\section*{Optimum reagent dose between electron cooling and radical capture}

\subsection*{Statement}

Water is added to a feed of CHF$_3$ in nitrogen before the feed enters a foreline plasma. Let the dose $w$ be the number of water molecules per feed molecule, where the feed comprises nitrogen and CHF$_3$ but not the water. Under the premises listed below, the plasma energy needed to reach a chosen removal of CHF$_3$ is its ideal value times
\begin{equation}
g(w)=(1+bw)\,\frac{w+c}{w},\qquad w>0 .
\label{eq:g}
\end{equation}
The positive number $b$ measures how strongly water drains energy from the electrons. The positive number $c$ is the dose at which half of the fragments are captured by water. The ideal value belongs to a reagent that drains no energy and captures every fragment. The cost has a single minimum, with
\begin{equation}
w_*=\sqrt{\frac{c}{b}},\qquad g(w_*)=\left(1+\sqrt{bc}\right)^2 .
\label{eq:result}
\end{equation}
With $s=\sqrt{bc}$, a dose $w=r\,w_*$ costs
\begin{equation}
\frac{g(rw_*)}{g(w_*)}=1+\frac{s}{(1+s)^2}\left(r+\frac1r-2\right)
\label{eq:penalty}
\end{equation}
times the minimum. Twice the optimum dose and half of it therefore cost the same, and the excess is at most $1/8$ of the minimum for any $b$ and $c$.

The dose is a ratio to the feed and may exceed unity. The mole fraction of water in the mixture is $w/(1+w)$.

\subsection*{Premises and notation}

\begin{enumerate}
\item A gas element crosses the plasma without mixing with its neighbours, at constant volume and temperature. Its feed density $n_G$ and water density $n_W=w\,n_G$ are constant along the path. The value of $n_G$ is the same at every dose, so the water adds its partial pressure to that of the feed.
\item The electron energy distribution is the same at every dose and at every point of the path. The power supply replaces the energy that the electrons lose to water.
\item All absorbed power passes through the electrons to the gas. With electron density $n_e$, the power lost per volume is $n_eK_Gn_G$ to the feed and $n_eK_Wn_W$ to the water. By premise 2, the energy-loss coefficients $K_G$ and $K_W$ are constants.
\item CHF$_3$, of density $n_F$, is dissociated by electron impact at the rate $k_dn_en_F$ per volume. Each event yields one carbon-bearing fragment R, of density $n_R$.
\item A fragment either re-forms CHF$_3$, with frequency $\nu$, or is captured by water, with frequency $k_cn_W$. A captured fragment does not return to CHF$_3$. Both $\nu$ and $k_c$ are positive constants.
\item The fragment density is stationary: production and loss of R balance at each point.
\end{enumerate}

The parameters of the statement are
\begin{equation}
b=\frac{K_W}{K_G},\qquad c=\frac{\nu}{k_cn_G}.
\label{eq:bc}
\end{equation}
Both are pure numbers, since $K_W$ and $K_G$ share a unit and $k_cn_G$ is a frequency.

\subsection*{Proof}

\paragraph{Step 1: the captured fraction.}
Premises 4, 5 and 6 give the fragment balance
\begin{equation}
0=k_dn_en_F-(\nu+k_cn_W)\,n_R ,
\end{equation}
so that
\begin{equation}
n_R=\frac{k_dn_en_F}{\nu+k_cn_W}.
\label{eq:nR}
\end{equation}
CHF$_3$ is lost by dissociation and regained by recombination:
\begin{equation}
\frac{dn_F}{dt}=-k_dn_en_F+\nu n_R .
\end{equation}
Inserting \eqref{eq:nR} and collecting terms yields
\begin{equation}
\frac{dn_F}{dt}=-k_dn_en_F\left(1-\frac{\nu}{\nu+k_cn_W}\right)
=-\eta\,k_dn_en_F,
\qquad
\eta=\frac{k_cn_W}{\nu+k_cn_W}.
\label{eq:loss}
\end{equation}
Dividing numerator and denominator of $\eta$ by $k_cn_G$ gives
\begin{equation}
\eta=\frac{w}{w+c}.
\label{eq:eta}
\end{equation}
At $w=c$ this fraction is $1/2$, which is the meaning given to $c$ in the statement.

\paragraph{Step 2: the electron energy.}
Let $u$ be the energy absorbed per volume since the element entered the plasma. Premise 3 and the definition of $b$ give
\begin{equation}
\frac{du}{dt}=n_e\left(K_Gn_G+K_Wn_W\right)=n_eK_Gn_G(1+bw).
\label{eq:u}
\end{equation}
The factor $1+bw$ is the electron energy spent at dose $w$ relative to that spent without water, for the same time integral of $n_e$.

\paragraph{Step 3: energy for a chosen removal.}
Dividing \eqref{eq:loss} by \eqref{eq:u} removes the time and the electron density:
\begin{equation}
\frac{dn_F}{du}=-\frac{\eta\,k_d}{K_Gn_G(1+bw)}\,n_F .
\end{equation}
The coefficient of $n_F$ on the right is constant along the path. Let $X$, with $0<X<1$, be the fraction of the entering CHF$_3$ that is removed. Integration from the entering density to $1-X$ times that density gives the energy absorbed per feed molecule,
\begin{equation}
\frac{u}{n_G}=B_0\,g(w)\,\ln\frac{1}{1-X},
\qquad B_0=\frac{K_G}{k_d},
\label{eq:energy}
\end{equation}
where $g(w)=(1+bw)/\eta$ is the function in \eqref{eq:g}. Since $n_e$ has cancelled, its profile along the plasma does not affect the result. The dose enters through $g$ alone, so the best dose is the same for every target $X$.

For $\dot N$ feed molecules entering per unit time, the absorbed power is the energy per feed molecule times $\dot N$:
\begin{equation}
P=\dot N B_0\,g(w)\,\ln\frac{1}{1-X}.
\label{eq:power}
\end{equation}
The ideal power has $g=1$.

\paragraph{Step 4: the minimum.}
Multiplying out \eqref{eq:g} gives
\begin{equation}
g(w)=1+bc+bw+\frac{c}{w}.
\label{eq:expanded}
\end{equation}
The last two terms have the fixed product $bc$. Completing the square,
\begin{equation}
g(w)=\left(1+\sqrt{bc}\right)^2+\left(\sqrt{bw}-\sqrt{\frac{c}{w}}\right)^2 .
\label{eq:square}
\end{equation}
To verify this, expand the squares: the first contributes $1+bc+2\sqrt{bc}$ and the second $bw+c/w-2\sqrt{bc}$. The second square is never negative, and it vanishes exactly when $bw=c/w$. For positive $w$ this condition has the single solution $w=\sqrt{c/b}$. This proves \eqref{eq:result} and shows that the minimum is global.

At the optimum $bw_*=c/w_*=s$. Hence the electron factor is $1+bw_*=1+s$, and the captured fraction is $\eta=1/(1+s)$. Electron cooling and incomplete capture each multiply the ideal cost by the same factor $1+s$.

\paragraph{Step 5: the cost of a wrong dose.}
For $w=rw_*$ the two variable terms of \eqref{eq:expanded} become $bw=sr$ and $c/w=s/r$. Therefore
\begin{equation}
g(rw_*)=1+s^2+s\left(r+\frac1r\right)
=(1+s)^2+s\left(r+\frac1r-2\right).
\end{equation}
Division by $(1+s)^2$ proves \eqref{eq:penalty}. Since $(1-s)^2\ge0$ implies $s/(1+s)^2\le1/4$, the relative excess obeys
\begin{equation}
\frac{g(rw_*)}{g(w_*)}-1\le\frac14\left(r+\frac1r-2\right).
\label{eq:bound}
\end{equation}
For $r=2$ or $r=1/2$ the right side is $1/8$, as stated. $\square$

\subsection*{Consequences}

\paragraph{Dose window.}
Suppose that a relative excess $\delta>0$ over the minimum cost is allowed. Equation \eqref{eq:penalty} then turns the limit into
\begin{equation}
\frac12\left(r+\frac1r\right)=\kappa,\qquad \kappa=1+\frac{\delta}{2}\,\frac{(1+s)^2}{s}.
\end{equation}
Multiplication by $2r$ gives $r^2-2\kappa r+1=0$, with the roots
\begin{equation}
r_\pm=\kappa\pm\sqrt{\kappa^2-1}.
\label{eq:window}
\end{equation}
Doses from $r_-w_*$ to $r_+w_*$ stay within the allowance.

\paragraph{Finding the optimum from two equal readings.}
Let two different doses $w_1=r_1w_*$ and $w_2=r_2w_*$ need the same power for the same removal and feed flow. Then $r_1+1/r_1=r_2+1/r_2$, or
\begin{equation}
(r_1-r_2)\left(1-\frac{1}{r_1r_2}\right)=0 .
\end{equation}
Since $r_1\ne r_2$, it follows that $r_1r_2=1$ and
\begin{equation}
w_*=\sqrt{w_1w_2}.
\end{equation}
The optimum is the geometric mean of the two doses, and neither $b$ nor $c$ needs to be known.

\paragraph{Errors in the parameters.}
If $c$ is taken as four times its true value while $b$ is correct, the dose computed from \eqref{eq:result} is twice the optimum. By \eqref{eq:bound}, the resulting excess cost is at most $1/8$ of the minimum.

\paragraph{Fixed total pressure.}
Now replace one part of premise 1: the total density $n_t=n_G+n_W$ is the same at every dose, so water displaces feed. Then $n_G=n_t/(1+w)$. Steps 1 to 3 still hold at each dose, but $c$ in \eqref{eq:bc} becomes $c_t(1+w)$ with $c_t=\nu/(k_cn_t)$. The cost factor is
\begin{equation}
g_t(w)=(1+bw)\left(1+c_t+\frac{c_t}{w}\right)
=(1+c_t)(1+bw)\left(1+\frac{c'}{w}\right),
\qquad c'=\frac{c_t}{1+c_t}.
\end{equation}
Apart from the constant factor $1+c_t$, this is \eqref{eq:g} with $c'$ in place of $c$. Its minimum is therefore
\begin{equation}
w_{*t}=\sqrt{\frac{c_t}{b(1+c_t)}},\qquad
g_t(w_{*t})=\left(\sqrt{1+c_t}+\sqrt{bc_t}\right)^2 .
\label{eq:fixedp}
\end{equation}

\subsection*{Numerical illustration: water added to CHF$_3$ in a foreline plasma}

A model foreline plasma receives 5 × 10²⁰ feed molecules per second. The feed is nitrogen with 0.2 \% of CHF$_3$ by number, at a partial pressure of 100 Pa and a gas temperature of 400 K. The target removal is 95 \%. The five rate parameters are assumed values, so the results describe the model.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Value & Unit \\
\hline
Energy loss to feed, $K_G$ & 5 × 10⁻⁹ & eV\,cm$^3$/s \\
Energy loss to water, $K_W$ & 2.5 × 10⁻⁸ & eV\,cm$^3$/s \\
Dissociation, $k_d$ & 10⁻⁹ & cm$^3$/s \\
Capture by water, $k_c$ & 10⁻¹² & cm$^3$/s \\
Re-formation of CHF$_3$, $\nu$ & 400 & s$^{-1}$ \\
\hline
\end{tabular}
\end{center}

The ideal-gas law gives the feed density $n_G=p_G/(k_BT)$, which is 1.81 × 10¹⁶ cm$^{-3}$. From \eqref{eq:bc}, $b$ is 5 and $c$ is 0.0221, so $s$ is 0.332. Equation \eqref{eq:result} gives an optimum dose of 0.0665 water molecules per feed molecule and a cost factor of 1.78.

The plot below shows the cost factor $g$ and its two factors, $1+bw$ and $1/\eta$, against the dose, with $b$ fixed at 5 and $c$ at 0.0221. Incomplete capture dominates the cost at low doses and electron cooling at high doses; the minimum of $g$ lies where the two factors cross, each equal to 1.33. On the logarithmic dose axis $g$ is symmetric about $w_*$, so too much and too little water by the same ratio cost the same.

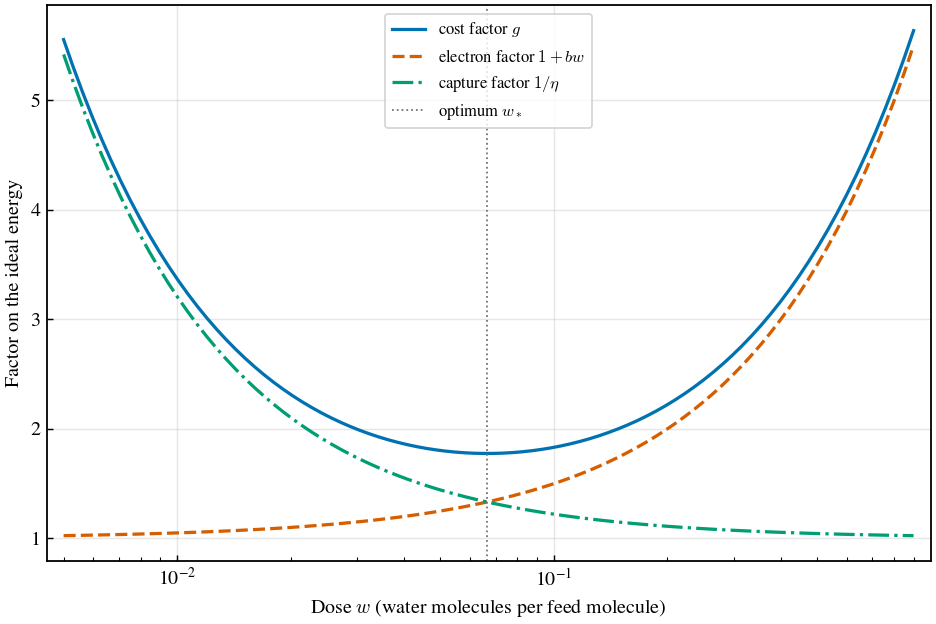

The energy scale $B_0$ is 5 eV per feed molecule. By \eqref{eq:power}, the ideal power is 1.20 kW and the power at the optimum dose is 2.13 kW. The table compares this dose with half and twice its value.

\begin{center}
\begin{tabular}{llll}
\hline
Dose $w$ & Electron factor $1+bw$ & Captured fraction $\eta$ & Power (kW) \\
\hline
0.0332 & 1.17 & 0.601 & 2.33 \\
0.0665 & 1.33 & 0.751 & 2.13 \\
0.133 & 1.66 & 0.858 & 2.33 \\
\hline
\end{tabular}
\end{center}

Either wrong dose raises the power by 9.36 \%. If an excess of 5 \% is allowed, \eqref{eq:window} admits doses from 0.0399 to 0.111.

The water balance follows from one further assumption, that captured fragments end in the overall reaction
\begin{equation}
\mathrm{CHF_3+H_2O\longrightarrow CO+3\,HF}.
\end{equation}
One water molecule is then used per CHF$_3$ molecule removed. At the optimum dose this consumes 2.86 \% of the water, a fall in $n_W$ that premise 1 sets to zero. The exhaust carries 0.00570 HF molecules per entering feed molecule.

If the total pressure, water included, is instead held at 100 Pa, $c_t$ has the value found above for $c$. Equation \eqref{eq:fixedp} then gives an optimum dose of 0.0657 and a cost factor of 1.80, corresponding to 2.17 kW for the same feed flow and removal.